# Appendix: Thermionic-field leakage of a vertical Schottky diode and the field that controls it

## 1. Model and conventions

A platinum contact on a uniformly doped n-type layer of β-Ga₂O₃ is held at 450 K under reverse bias. The surface normal is the a\* direction, $x$ is the depth measured from the metal, and $F(x)\ge 0$ is the magnitude of the field along $x$. Its value at the metal is $F_s=F(0)=$ 2 × 10⁶ V/cm. The elementary charge $q$ is positive, and electron energies are measured from the Fermi level of the metal.

The premises are as follows.

- Donors of assumed density $N=$ 2 × 10¹⁶ cm⁻³ are fully ionised down to a sharp depletion edge at $x=d$, beyond which the field is zero.
- The relative permittivity along a\* is $\varepsilon_r=$ 10.2, a compiled room-temperature value (Gopalan 2020), assumed to hold at 450 K.
- The barrier height is an assumed $\phi_B=$ 1.5 eV, an energy. Image-force lowering is left out.
- Conduction electrons have one isotropic parabolic mass $m$, assumed to be 0.3 free-electron masses, both inside the barrier and beyond it.
- The energy and the wave vector parallel to the surface are conserved. The metal supplies states at every energy and parallel wave vector that contributes.
- Transmission below the barrier top is $e^{-S}$, with $S$ the WKB action, and transmission above the top is one. Flow from the semiconductor into the metal is left out.

The currents below are therefore those of this model. The drift layer ends at the depletion edge, so its thickness is also $d$. The total band bending across it is $\psi$, in volts.

Gauss's law gives $dF/dx=-qN/(\varepsilon_r\varepsilon_0)$, and hence

$$F(x)=F_s\left(1-\frac{x}{d}\right),\qquad d=\frac{\varepsilon_r\varepsilon_0F_s}{qN},\qquad \psi=\int_0^dF\,dx=\frac{F_sd}{2}.\tag{1}$$

For the stated inputs, $d=$ 5640 nm and $\psi=$ 564 V.

## 2. A wrong attempt

**The calculation in this section is wrong, and its answer is to be rejected.** It is set out in full so that the fault can be located.

**Step W1.** The layer of thickness $d$ carries the band bending $\psi$. Its field is taken to be

$$F_{av}=\frac{\psi}{d},$$

which is 1.00 × 10⁶ V/cm.

**Step W2.** The barrier is drawn as a triangle with this slope:

$$V(x)=\phi_B-qF_{av}x.$$

**Step W3.** An electron at an energy $u$ below the barrier top leaves this triangle at $x=u/(qF_{av})$. Its action is

$$S=\frac{2}{\hbar}\int_0^{u/(qF_{av})}\sqrt{2m(u-qF_{av}x)}\,dx=\frac{4\sqrt{2m}\,u^{3/2}}{3q\hbar F_{av}}.$$

**Step W4.** The Boltzmann factor at this energy is $e^{-(\phi_B-u)/(kT)}$. The product of the Boltzmann factor and the transmission is largest at

$$u_{av}=\frac{(q\hbar F_{av})^2}{8m(kT)^2},$$

which is 0.211 eV. Integration about this maximum gives

$$J_{av}=AT^2\,2\sqrt{\frac{\pi u_{av}}{kT}}\exp\left[-\frac{\phi_B}{kT}+\frac{(q\hbar F_{av})^2}{24m(kT)^3}\right],\qquad A=\frac{qmk^2}{2\pi^2\hbar^3}.$$

**Wrong answer:** $J_{av}=$ 5.89 × 10⁻⁹ A/cm².

## 3. The symptom

The attempt names the place where its most probable electron leaves the barrier:

$$x_{av}=\frac{u_{av}}{qF_{av}},$$

which is 2.11 nm. At a classical turning point the band edge must equal the electron's normal energy. In other words, the band edge at $x_{av}$ must lie exactly $u_{av}$ below the barrier top.

The band edge follows independently from equation (1). Its drop below the barrier top at depth $x$ is

$$\Delta(x)=q\int_0^xF(x')\,dx'=qF_s\left(x-\frac{x^2}{2d}\right).\tag{2}$$

At $x_{av}$ this drop is 0.422 eV, whereas the attempt needs 0.211 eV. Since $F_s=2F_{av}$, the ratio of the two is

$$\frac{\Delta(x_{av})}{u_{av}}=2\left(1-\frac{x_{av}}{2d}\right).$$

The electron would thus arrive at its supposed turning point with a normal kinetic energy of 0.211 eV instead of zero. The barrier used for tunnelling contradicts the electrostatics from which its slope was taken.

A change of doping exposes the same contradiction. Let an undoped layer carry the same surface field $F_s$. Its field is uniform, so the average over the layer is $F_s$, and step W1 now supplies twice the former field. The predicted leakage rises by a factor of 463. Yet at depth $x$ the band-edge drops of the two layers are $qF_sx$ and $qF_s(x-x^2/2d)$, which differ by the fraction $x/(2d)$. At $x_{av}$ that fraction is 1.87 × 10⁻⁴. The attempt assigns very different currents to two barriers that nearly coincide where the electron tunnels.

## 4. The faulty line

The faulty line is the use made of step W1 in step W2. The quotient $\psi/d$ is a correct average over the whole depletion region, but it is not the slope of the barrier next to the metal. That slope is

$$\left.\frac{dV}{dx}\right|_{x=0}=-qF_s.$$

Steps W3 and W4 follow correctly from the triangle they are given. The repair is therefore to replace $F_{av}$ by $F_s$ before the action is calculated. An average field could enter if it were taken over the tunnelling path alone. From equation (2), the average from the metal to depth $x$ is

$$\frac{\Delta(x)}{qx}=F_s\left(1-\frac{x}{2d}\right),$$

which tends to $F_s$ when $x/d$ tends to zero.

## 5. The mended derivation

### Electron supply

Let $w$ be the normal energy: the total energy minus the kinetic energy $w_t=\hbar^2k_t^2/(2m)$ of motion parallel to the surface. With two spin states, the current density is

$$J=\frac{2q}{(2\pi)^3\hbar}\int d^2k_t\int dw\;D(w)\,f(w+w_t),$$

where $f$ is the Fermi function of the metal and $D$ is the transmission. The area element is $d^2k_t=(2\pi m/\hbar^2)\,dw_t$. Integration over $w_t$ gives

$$J=\frac{AT}{k}\int dw\;D(w)\ln\left(1+e^{-w/(kT)}\right),\qquad A=\frac{qmk^2}{2\pi^2\hbar^3}.\tag{3}$$

For energies several $kT$ above the Fermi level, the logarithm reduces to the Boltzmann factor $e^{-w/(kT)}$. With $D=1$ above the barrier top and $D=0$ below it, equation (3) then gives the thermionic reference current

$$J_{TE}=AT^2e^{-\phi_B/(kT)},\tag{4}$$

which is 1.16 × 10⁻¹⁰ A/cm² here.

### Action of the barrier at the metal

Near the metal the barrier is $V(x)=\phi_B-qF_sx$. With $u=\phi_B-w$, the turning point is $x=u/(qF_s)$, and

$$S(u)=\frac{2}{\hbar}\int_0^{u/(qF_s)}\sqrt{2m(u-qF_sx)}\,dx=\frac{4\sqrt{2m}}{3q\hbar F_s}u^{3/2}.\tag{5}$$

The exponent of the integrand in the Boltzmann range is

$$-\frac{\phi_B}{kT}+\frac{u}{kT}-S(u).$$

It is stationary where $dS/du=1/(kT)$:

$$\frac{2\sqrt{2mu_*}}{q\hbar F_s}=\frac{1}{kT}\quad\Longrightarrow\quad u_*=\frac{(q\hbar F_s)^2}{8m(kT)^2}.\tag{6}$$

Because $S$ varies as $u^{3/2}$, its value at this point is $S(u_*)=\tfrac23u_*\,dS/du=2u_*/(3kT)$. The exponent becomes

$$-\frac{\phi_B}{kT}+\frac{u_*}{3kT}=-\frac{\phi_B}{kT}+\frac{(q\hbar F_s)^2}{24m(kT)^3}.\tag{7}$$

The second derivative of the exponent at the same point is $-1/(2kTu_*)$. It is negative, so the point is a maximum, and the Gaussian about it has standard deviation

$$\sigma=\sqrt{2kTu_*}.\tag{8}$$

### Prefactor

The Gaussian integral over $u$ equals $\sqrt{2\pi}\,\sigma=2\sqrt{\pi kTu_*}$. With equation (3), the leakage is

$$J=AT^2\,2\sqrt{\frac{\pi u_*}{kT}}\exp\left[-\frac{\phi_B}{kT}+\frac{(q\hbar F_s)^2}{24m(kT)^3}\right].\tag{9}$$

Substitution of $u_*$ puts the prefactor in terms of the field:

$$2\sqrt{\frac{\pi u_*}{kT}}=q\hbar F_s\sqrt{\frac{\pi}{2m(kT)^3}}.$$

The leading correction to the Gaussian step follows from $u=u_*(1+t)^2$ and $v_*=u_*/(kT)$. The exponent relative to $-\phi_B/(kT)$ is then

$$v_*\left[(1+t)^2-\frac23(1+t)^3\right]=v_*\left[\frac13-t^2-\frac23t^3\right],$$

and the integration element is $du/(kT)=2v_*(1+t)\,dt$. Expansion of the cubic term, with the Gaussian averages $\langle t^4\rangle=3/(4v_*^2)$ and $\langle t^6\rangle=15/(8v_*^3)$, multiplies equation (9) by

$$1-\frac{2v_*}{3}\langle t^4\rangle+\frac{2v_*^2}{9}\langle t^6\rangle=1-\frac{1}{12v_*}$$

to first order in $1/v_*$. Here $v_*=$ 21.8, so this correction lowers the current by 0.38 percent.

### Range of validity

The maximum must lie between the barrier top, $u=0$, and the metal Fermi level, $u=\phi_B$. The Gaussian must also fit between these ends. If one standard deviation is required on each side, the conditions are

$$u_*>\sigma,\qquad \phi_B-u_*>\sigma.\tag{10}$$

The first is equivalent to $u_*>2kT$. It implies $\sigma>2kT$, so the second places the most probable electron more than $2kT$ above the Fermi level. Solved as a quadratic inequality in $\sqrt{u_*}$, the second condition reads

$$\sqrt{u_*}<\frac{\sqrt{2kT+4\phi_B}-\sqrt{2kT}}{2}.$$

Equation (6) converts both limits into fields through $F_s=kT\sqrt{8mu_*}/(q\hbar)$. The window runs from 6.06 × 10⁵ V/cm to 2.38 × 10⁶ V/cm. Both $F_s$ and the mistaken $F_{av}$ lie inside it, so this check does not reveal the slip.

At $F_s$ the most probable electron lies $u_*=$ 0.845 eV below the barrier top and 0.655 eV above the metal Fermi level. The standard deviation is 0.256 eV.

### Curvature of the real barrier

Equation (5) treats the field as constant along the tunnelling path. The most probable path has length

$$x_*=\frac{u_*}{qF_s},$$

which is 4.22 nm. By equation (2), the true barrier lies higher than the triangle by $qF_sx^2/(2d)$. To first order in $x_*/d$, the action at $u_*$ grows by

$$\delta S=\frac{\sqrt{2m}}{\hbar}\int_0^{x_*}\frac{qF_sx^2/(2d)}{\sqrt{u_*-qF_sx}}\,dx.$$

With $x=x_*(1-z^2)$, the remaining integral is $2\int_0^1(1-z^2)^2dz=16/15$. This gives

$$\delta S=\frac{2x_*}{5d}\,S(u_*)=\frac{4v_*x_*}{15d}.\tag{11}$$

The exponent is stationary in $u$, so a shift of the maximum does not contribute at this order. The current is multiplied by $e^{-\delta S}$ with $\delta S=$ 0.00435. This is the effect of the falling field on the leakage when the correct surface slope is used.

## 6. Size of the error

Equation (9) gives the mended leakage

$$J=J_{TE}\,2\sqrt{\pi v_*}\,e^{v_*/3},$$

which is **2.73 × 10⁻⁶ A/cm²**. The wrong attempt gave 5.89 × 10⁻⁹ A/cm².

The ratio has a simple form. Let $r=F_{av}/F_s$. The square root in the prefactor is proportional to the field, and the exponent $v_*/3$ is proportional to its square. Hence

$$\frac{J}{J_{av}}=\frac1r\exp\left[\frac{v_*}{3}(1-r^2)\right].\tag{12}$$

For the layer of equation (1), $r=1/2$ and

$$\frac{J}{J_{av}}=2e^{v_*/4},$$

which is **463**. The attempt underestimates the leakage by this factor. The prefactor supplies a factor of 2, and the exponential supplies 232.

The surface field $F_s$ is varied in the figure, which shows the mended leakage $J$ and the wrong $J_{av}$ for a fully depleting layer with $F_{av}=F_s/2$, at a fixed temperature of 450 K, barrier height of 1.5 eV and mass of 0.3 free-electron masses. Both currents rise steeply with the field, but the gap between them widens, so the attempt underestimates the leakage more severely at higher fields.

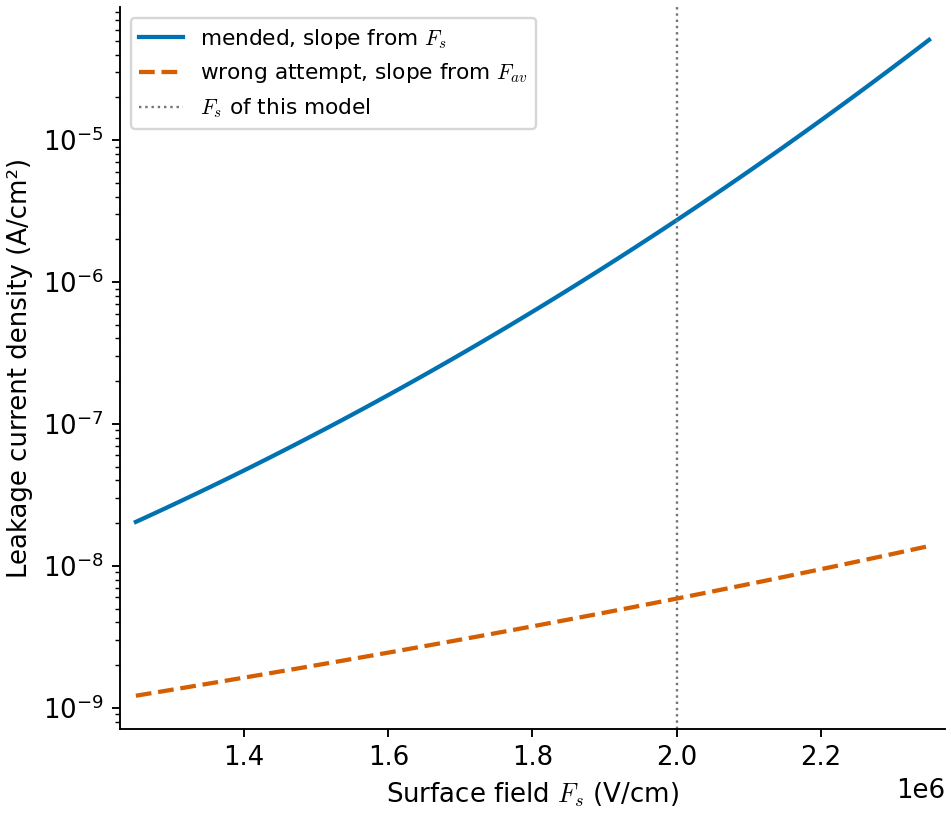

A direct integration of equation (3) tests this ratio without the Gaussian step. With $v=u/(kT)$ and $b=\phi_B/(kT)$, the current relative to $J_{TE}$ is

$$G=1+\int_0^\infty e^{b}\ln\left(1+e^{v-b}\right)\exp\left[-\frac{2v^{3/2}}{3\sqrt{v_*}}\right]dv,\tag{13}$$

where the first term is the Boltzmann contribution from above the barrier. The integral gives $G=$ 2.32 × 10⁴ for the surface field. For the average field, $v_*$ is replaced by $v_*/4$, and the result is 49.9. Their ratio is 466, which agrees with equation (12) to within 3 percent.

The error depends on the doping profile even when the surface field is fixed. Consider layers of the same thickness $d$ and the same $F_s$, but with donor density $N'\le N$. The field falls linearly from $F_s$ to $F_s(1-N'/N)$, so its average gives

$$r=1-\frac{N'}{2N}.$$

Equation (12) then yields the following factors.

| $N'/N$ | $r$ | $J/J_{av}$ |
|---|---|---|
| 1 | 1/2 | 463 |
| 1/2 | 3/4 | 31.9 |
| 0 | 1 | 1 |

The slip leaves no trace in the undoped layer, where the average and surface fields coincide. It is largest in this set for the layer whose field reaches zero at its far end.

The same slip distorts a barrier height extracted from a leakage current. Suppose that the current of equation (9) is interpreted with $F_{av}$ and the same mass. The inferred barrier is then too low by

$$\delta\phi_B=kT\ln\frac{J}{J_{av}}=\frac{u_*}{4}+kT\ln2,\tag{14}$$

which is 0.238 eV in this model. The missing tunnelling current has been attributed to a lower barrier.